Dear colleague,

A path-integral Monte Carlo simulation of bosons samples permutations of the particles together with their paths, and every permutation falls into closed cycles. I derive below the probability that a given particle of an ideal Bose gas lies in a cycle of length $k$, first at finite particle number and then in bulk. I end with a model of your paraexcitons in Cu₂O.

## Premises and notation

1. There are $N$ identical bosons of mass $m$, with a single internal state and no interaction.
2. Their number is fixed, and they are in thermal equilibrium at temperature $T$. I write $\beta=1/(k_BT)$.
3. They move in a periodic cube of side $L$ and volume $V=L^3$, at density $n=N/V$. The one-particle energies are $\varepsilon=\hbar^2q^2/(2m)$, with wave vectors $\mathbf q=2\pi\mathbf j/L$ and $\mathbf j$ a triple of integers.

The lowest level is thus nondegenerate and has zero energy. I define the thermal wavelength $\Lambda$, the reduced side $s$ and the degeneracy parameter $D$ by

$$\Lambda=\sqrt{\frac{2\pi\hbar^2\beta}{m}},\qquad s=\frac{L}{\Lambda},\qquad D=n\Lambda^3=\frac{N}{s^3}.\tag{1}$$

Then $\beta\varepsilon=\pi|\mathbf j|^2/s^2$. The one-particle partition function at inverse temperature $k\beta$, which I abbreviate to $z_k$, factorises over the three directions:

$$z_k\equiv z(k\beta)=\Big(\sum_{j=-\infty}^{\infty}e^{-\pi kj^2/s^2}\Big)^3.\tag{2}$$

The one-particle density matrix is $\rho(\mathbf r,\mathbf r';\beta)=\langle\mathbf r|e^{-\beta\hat h}|\mathbf r'\rangle$, where $\hat h$ is the one-particle Hamiltonian. Expanding it in plane waves and applying the Poisson summation formula gives a sum of Gaussians over the periodic images, labelled by integer triples $\mathbf w$:

$$\rho(\mathbf r,\mathbf r';\beta)=\frac{1}{\Lambda^3}\sum_{\mathbf w}\exp\Big(-\frac{\pi|\mathbf r-\mathbf r'+L\mathbf w|^2}{\Lambda^2}\Big).\tag{3}$$

Replacing $\beta$ by $k\beta$ replaces $\Lambda$ by $\Lambda\sqrt k$. Setting $\mathbf r'=\mathbf r$ and integrating over the cube therefore gives a second form of (2):

$$z_k=\frac{V}{\Lambda^3k^{3/2}}\Big(\sum_{w=-\infty}^{\infty}e^{-\pi w^2s^2/k}\Big)^3.\tag{4}$$

Finally, the operator identity $e^{-\beta_1\hat h}e^{-\beta_2\hat h}=e^{-(\beta_1+\beta_2)\hat h}$ reads, in the position basis,

$$\int d^3r'\,\rho(\mathbf r,\mathbf r';\beta_1)\,\rho(\mathbf r',\mathbf r'';\beta_2)=\rho(\mathbf r,\mathbf r'';\beta_1+\beta_2).\tag{5}$$

## The weight of a permutation

The partition function $Z_N$ is the trace of the Boltzmann operator over symmetric states. The projector onto these states is the average of the $N!$ permutation operators. Without interaction the Boltzmann operator is a product of one-particle operators, so

$$Z_N=\frac{1}{N!}\sum_\sigma W(\sigma),\qquad W(\sigma)=\int\prod_{i=1}^Nd^3r_i\;\prod_{i=1}^N\rho(\mathbf r_i,\mathbf r_{\sigma(i)};\beta),\tag{6}$$

where $\sigma$ runs over the permutations of the labels $1,\dots,N$.

To obtain paths, use (5) to split each factor into $M$ links, each with inverse temperature $\beta/M$. Particle $i$ becomes a chain of beads that starts at $\mathbf r_i$ and ends at $\mathbf r_{\sigma(i)}$. By (3) every link is positive, so the product of all links, once normalised, is a probability density for the beads and the permutation together. This is the distribution that the simulation samples. Integrating out the beads leaves the probability $W(\sigma)/(N!\,Z_N)$ for the permutation $\sigma$, whatever the value of $M$.

A cycle of length $k$ is a set of $k$ labels that $\sigma$ carries one into the next and finally back to the first. Its $k$ chains join into one closed ring. Different cycles share no coordinates, so the integral in (6) is a product with one factor for each cycle. For a cycle through the labels $1,\dots,k$, I integrate over $\mathbf r_2,\dots,\mathbf r_k$ in turn with (5) and find

$$\int d^3r_1\cdots d^3r_k\,\rho(\mathbf r_1,\mathbf r_2;\beta)\cdots\rho(\mathbf r_k,\mathbf r_1;\beta)=\int d^3r_1\,\rho(\mathbf r_1,\mathbf r_1;k\beta)=z_k.$$

A ring of $k$ particles thus has the weight of one particle at temperature $T/k$. If $\sigma$ has $c_k$ cycles of length $k$, then

$$W(\sigma)=\prod_kz_k^{\,c_k},\qquad\sum_kk\,c_k=N.\tag{7}$$

## The recursion and the cycle probability

I now sort the permutations by the length $k$ of the cycle that contains particle 1. To build that cycle, choose the successor of particle 1 in $N-1$ ways, the next member in $N-2$ ways, and so on until $k-1$ companions have been chosen. This gives $(N-1)!/(N-k)!$ different cycles, each of weight $z_k$.

The other $N-k$ particles are permuted among themselves without restriction. By (6) their weights add up to $(N-k)!\,Z_{N-k}$, with the convention $Z_0=1$. The total weight of the permutations that put particle 1 in a $k$-cycle is therefore

$$\frac{(N-1)!}{(N-k)!}\;z_k\;(N-k)!\,Z_{N-k}=(N-1)!\;z_kZ_{N-k}.$$

Every permutation belongs to one such class. Summing over $k$ and dividing by $N!$ gives the recursion

$$\boxed{Z_N=\frac1N\sum_{k=1}^Nz(k\beta)\,Z_{N-k}.}\tag{8}$$

Dividing the weight of one class by the total weight $N!\,Z_N$ gives the probability that particle 1 lies in a $k$-cycle:

$$\boxed{P_k=\frac{z(k\beta)\,Z_{N-k}}{N\,Z_N}.}\tag{9}$$

Equation (8) states that these probabilities add up to one. Relabelling the particles leaves (7) unchanged, so (9) holds for every particle. The mean number of particles in $k$-cycles is then $k\langle c_k\rangle=NP_k$, and their density is $n_k=nP_k$. To extract $P_k$ from a simulation, you count the $k$-cycles in each sampled permutation and average $kc_k/N$.

You can check the counting with three particles. The identity has weight $z_1^3$, each of the three pair exchanges has weight $z_1z_2$, and each of the two three-cycles has weight $z_3$. Hence $Z_3=(z_1^3+3z_1z_2+2z_3)/6$, which also follows from (8) with $Z_1=z_1$ and $Z_2=(z_1^2+z_2)/2$. Particle 1 stands alone in the identity and in one pair exchange, so $P_1=(z_1^3+z_1z_2)/(6Z_3)=z_1Z_2/(3Z_3)$, as (9) requires.

## Two properties of the partition functions

To take the bulk limit of (9) I need to control the ratio $G_k=Z_{N-k}/Z_N$. For this I write the same trace in the occupation-number basis, as a sum of Boltzmann factors over all sets of occupation numbers with total $N$.

**The ratio is a probability.** Let $N_0$ be the occupation of the lowest level. Removing $k$ bosons from that level maps the $N$-particle states with $N_0\ge k$ one to one onto all states of $N-k$ particles. It leaves the energy unchanged, because the level has zero energy. Consequently

$$G_k=\operatorname{Prob}(N_0\ge k),\qquad\sum_{k=1}^NG_k=\langle N_0\rangle.\tag{10}$$

The second equality holds because a state with a given $N_0$ is counted once for each $k$ from 1 to $N_0$. It follows from (10) that $G_k$ lies between zero and one and does not increase with $k$. In this notation (9) and (8) become

$$NP_k=z_kG_k,\qquad N=\sum_{k=1}^Nz_kG_k.\tag{11}$$

**Successive ratios are ordered.** A positive sequence is called log-concave if $Z_N^2\ge Z_{N-1}Z_{N+1}$ for all $N\ge1$. With the lowest level alone, $Z_N=1$ for every $N$, which satisfies this condition. Adding a level of energy $\varepsilon$ replaces $Z_N$ by $\sum_{p=0}^Ne^{-p\beta\varepsilon}Z_{N-p}$. This is a convolution with a geometric sequence, which is log-concave as well.

I use the theorem that the convolution of two positive log-concave sequences is log-concave. The inequality then holds for any finite number of levels. It survives as all levels are added, since each $Z_N$ increases, stays below $z_1^N$ and so converges. At fixed $V$ and $T$ the ratios $r_N=Z_{N-1}/Z_N$ therefore obey

$$0<r_N\le r_{N+1}\le1,\qquad G_k=r_N\,r_{N-1}\cdots r_{N-k+1}.\tag{12}$$

## Cycles of fixed length in bulk

By the bulk limit I mean $N\to\infty$ and $V\to\infty$ at fixed $n$ and $T$, so that $s\to\infty$ at fixed $D$. For fixed $k$ the terms with $w\ne0$ in (4) vanish in this limit, and

$$\frac{z_k}{V}\to\frac{1}{\Lambda^3k^{3/2}}.\tag{13}$$

It remains to find the limit of $r_N$, which I do by bounding it from both sides. By (12), $G_k\le r_N^k$. For a system of $N+K$ particles in the same cube, with $K$ a fixed integer, (12) shows instead that the ratios $Z_{N+K-k}/Z_{N+K}$ with $k\le K$ are at least $r_N^k$. I insert the first bound into the sum rule (11) for $N$ particles. I insert the second into the sum rule for $N+K$ particles and drop the positive terms with $k>K$. The results are

$$N\le\sum_{k=1}^Nz_kr_N^k,\qquad\sum_{k=1}^Kz_kr_N^k\le N+K.\tag{14}$$

Their limits involve the function

$$g(r)=\sum_{k=1}^\infty\frac{r^k}{k^{3/2}},$$

which rises continuously and strictly from $g(0)=0$ to $g(1)=\zeta(3/2)$. Here $\zeta$ is the Riemann zeta function, and $\zeta(3/2)$ = 2.612.

Since $r_N$ is confined to the unit interval, it has points of accumulation in the bulk limit. Let $r$ be one of them, and follow a sequence of systems along which $r_N\to r$. Divide the second inequality of (14) by $V$, take the bulk limit with (13), and then let $K\to\infty$. This gives $g(r)\le D$.

Suppose now that $r<1$. Because $z_k\le z_1$ and $z_1/V$ stays bounded, the terms of the first sum in (14), divided by $V$, are eventually bounded by those of one convergent geometric series. Dominated convergence allows the limit to be taken term by term and gives $D\le g(r)$. Hence $r<1$ implies $g(r)=D$.

There are two cases. If $D<\zeta(3/2)$, the inequality $g(r)\le D$ excludes $r=1$, and $r$ is the unique root of $g(r)=D$. If $D\ge\zeta(3/2)$, that equation has no root below one, and so $r=1$. In either case there is a single point of accumulation, so $r_N$ converges to a limit $f$ given by

$$g(f)=D\quad\text{for }D<\zeta(3/2),\qquad f=1\quad\text{for }D\ge\zeta(3/2).\tag{15}$$

This limit is the fugacity. Indeed, with the free energy $F_N=-k_BT\ln Z_N$ and the chemical potential $\mu=F_N-F_{N-1}$, the definition of $r_N$ reads $r_N=e^{\beta\mu}$.

Removing a fixed number of particles does not change the limiting density. Each of the $k$ factors of $G_k$ in (12) therefore tends to $f$, and $G_k\to f^k$. With (11) and (13), the density of particles in cycles of fixed length $k$ becomes

$$\boxed{n_k=\frac{f^k}{\Lambda^3k^{3/2}},\qquad P_k=\frac{f^k}{D\,k^{3/2}}.}\tag{16}$$

For $D<\zeta(3/2)$ the factor $f^k$ cuts the distribution off exponentially, on the scale $k_0=-1/\ln f$, and (15) shows that the probabilities (16) add up to one. For $D>\zeta(3/2)$ they follow the power law $k^{-3/2}$ and add up to $\zeta(3/2)/D$, which is less than one. The fraction of the particles that cycles of fixed length leave unaccounted for is

$$\nu=1-\frac{g(f)}{D}=\max\Big(0,\;1-\frac{\zeta(3/2)}{D}\Big).\tag{17}$$

## Where the remaining particles are

At every finite $N$ the probabilities (9) add up to one, so the fraction $\nu$ must lie in cycles whose length grows with the system. I show next that it equals the condensate fraction and that these lengths are proportional to $N$.

The terms of the sum in (2) decrease with $|j|$, so those with $j\ne0$ are bounded by a Gaussian integral, whose value is $s/\sqrt k$. Thus

$$1\le z_k\le\Big(1+\frac{s}{\sqrt k}\Big)^3.\tag{18}$$

Expand the cube, use $G_k\le1$, and bound the sums of $k^{-1/2}$, $k^{-1}$ and $k^{-3/2}$ by their integrals. For any $K\ge1$ this gives

$$0\le\frac1N\sum_{k=K+1}^N(z_k-1)G_k\le\frac{6s}{\sqrt N}+\frac{3s^2\ln N}{N}+\frac{2}{D\sqrt K}.\tag{19}$$

Since $s=(N/D)^{1/3}$, the first two terms on the right vanish in the bulk limit.

Subtracting (10) from the sum rule (11) yields

$$1-\frac{\langle N_0\rangle}{N}=\frac1N\sum_{k=1}^N(z_k-1)G_k.$$

In the bulk limit the first $K$ terms on the right tend to the probabilities (16), and by (19) the rest contribute at most $2/(D\sqrt K)$. Letting $K\to\infty$ makes the right side equal to $g(f)/D$. Comparison with (17) gives

$$\frac{\langle N_0\rangle}{N}\to\nu.\tag{20}$$

The fraction missing from the finite cycles is therefore the condensate fraction.

To find the lengths, fix a number $x$ with $0<x<1$ and take $K$ to be the integer part of $xN$. The whole right side of (19) now vanishes in the limit. By (11), the probability of lying in a cycle longer than $K$ then differs by a vanishing amount from

$$\frac1N\sum_{k=K+1}^NG_k=\frac1N\,\frac{Z_{N-K}}{Z_N}\sum_{l=1}^{N-K}\frac{Z_{N-K-l}}{Z_{N-K}}=G_K\,\frac{\langle N_0\rangle_{N-K}}{N}.\tag{21}$$

The last average refers to $N-K$ particles in the same cube, and I have used (10) for that system. Its degeneracy parameter tends to $(1-x)D$, so (17) and (20) give

$$\frac{\langle N_0\rangle_{N-K}}{N}\to\max\Big(0,\;1-x-\frac{\zeta(3/2)}{D}\Big)=\max(0,\nu-x).\tag{22}$$

If $D\le\zeta(3/2)$, this is zero for every $x$, and cycles of length proportional to $N$ carry no weight.

If $D>\zeta(3/2)$, expression (21) vanishes in the limit for $x\ge\nu$. By (10) and (20), the terms $G_k/N$ with $k\le\nu N$ must then supply the whole sum $\nu$. Their number is $\nu N$, up to rounding, and no $G_k$ exceeds one, so the average of $G_k$ over this range tends to one. Because $G_k$ does not increase with $k$, it follows that $G_K\to1$ for every $x<\nu$. For $x>\nu$, the same monotonicity and the vanishing of the sum beyond $\nu N$ force $G_K\to0$.

Moreover $s/\sqrt K$ falls as $N^{-1/6}$, so $z_K\to1$ by (18). Equations (11), (21) and (22) now give, at fixed $x=k/N$,

$$\boxed{NP_k\to\begin{cases}1,&0<x<\nu,\\0,&\nu<x<1,\end{cases}\qquad\sum_{k>xN}P_k\to\max(0,\nu-x).}\tag{23}$$

The length of the macroscopic cycle containing a given particle is thus spread uniformly between zero and $\nu N$. As $x\to0$ these cycles account for the whole fraction $\nu$, which leaves no weight for lengths that diverge more slowly than $N$.

Under premises 1 to 3, then, macroscopic cycles carry a nonzero fraction of the bulk gas when $n\Lambda^3>\zeta(3/2)$, and none otherwise. Since $D$ is proportional to $T^{-3/2}$ at fixed density, the same condition reads $T<T_c$, with

$$T_c=\frac{2\pi\hbar^2}{mk_B}\Big(\frac{n}{\zeta(3/2)}\Big)^{2/3},\qquad\nu=1-\Big(\frac{T}{T_c}\Big)^{3/2}\quad(T<T_c).\tag{24}$$

## A model of your paraexcitons

I treat the paraexcitons in Cu₂O as bosons obeying premises 1 to 3, with an assumed mass of 3 free-electron masses. The absence of interaction, the fixed number and the equilibrium are assumptions too, so the results below belong to this model.

Take a density of 2 × 10¹⁷ cm⁻³. With the lattice constant $a$ = 4.27014 Å (room-temperature compiled value, Rimmer 2014), this is one exciton in 6.42 × 10⁴ cubic cells of volume $a^3$. Equation (24) gives $T_c$ = 3.34 K, and I compare one temperature on each side of it.

At 6 K the thermal wavelength is 17.6 nm and $D$ = 1.08. Solving (15) gives $f$ = 0.735, so the cutoff length is $k_0$ = 3.24. At 2 K the wavelength is 30.4 nm and $D$ = 5.64, which exceeds $\zeta(3/2)$, so $f=1$.

For a finite system at the same density, take a periodic cube of side 50 nm, which holds $N$ = 25 excitons. The table lists $P_k$ for this cube, from (2), (8) and (9), beside the bulk values from (16).

| $k$ | Cube, 6 K | Bulk, 6 K | Cube, 2 K | Bulk, 2 K |
|---|---|---|---|---|
| 1 | 0.690 | 0.677 | 0.178 | 0.177 |
| 2 | 0.178 | 0.176 | 0.0683 | 0.0627 |
| 3 | 0.0689 | 0.0704 | 0.0478 | 0.0341 |
| 5 | 0.0153 | 0.0177 | 0.0407 | 0.0159 |
| 10 | 6.27 × 10⁻⁴ | 0.00134 | 0.0400 | 0.00561 |
| 20 | 3.35 × 10⁻⁸ | 2.17 × 10⁻⁵ | 0.0282 | 0.00198 |

At 6 K the cube has $r_N$ = 0.748, within five per cent of the bulk fugacity. At 2 K both $z_{10}$ and $G_{10}$ lie within one per cent of unity, so by (11) the entry for $k=10$ sits at the plateau height $1/N$ of (23). Equation (10) gives the cube a ground-level fraction of 0.823, larger than the bulk value $\nu$ = 0.536.

The probability $P_k$ at 2 K is plotted against $k$ on logarithmic axes, for the cube of 25 excitons and for the bulk gas at the same density. The cube follows the bulk power law $k^{-3/2}$ only for the shortest cycles and then levels off at the plateau $1/N$. It drops away as $k$ nears the mean ground-level occupation $\langle N_0\rangle$ = 20.6, because by (10) the factor $G_k$ is the probability that this level holds at least $k$ particles.

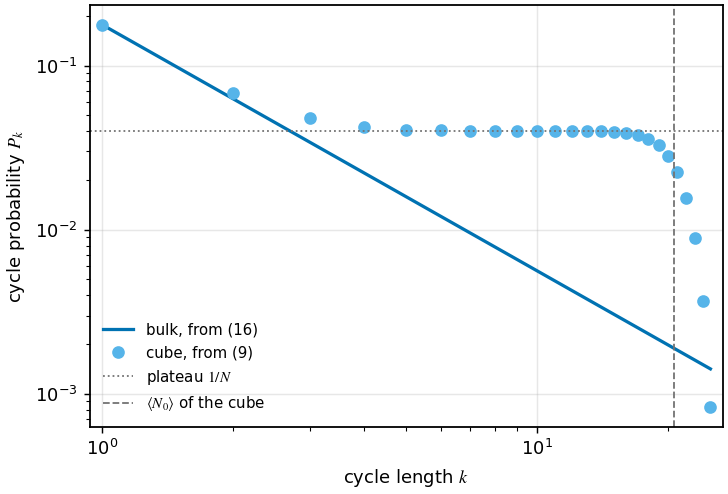

In the bulk model at 2 K, cycles of finite length hold a density $\zeta(3/2)/\Lambda^3$ = 9.27 × 10¹⁶ cm⁻³. The remaining 1.07 × 10¹⁷ cm⁻³ lie in macroscopic cycles, with lengths up to 0.536 $N$. By (23), a given exciton lies in a cycle that contains more than a quarter of all the excitons with probability $\nu-1/4$ = 0.286.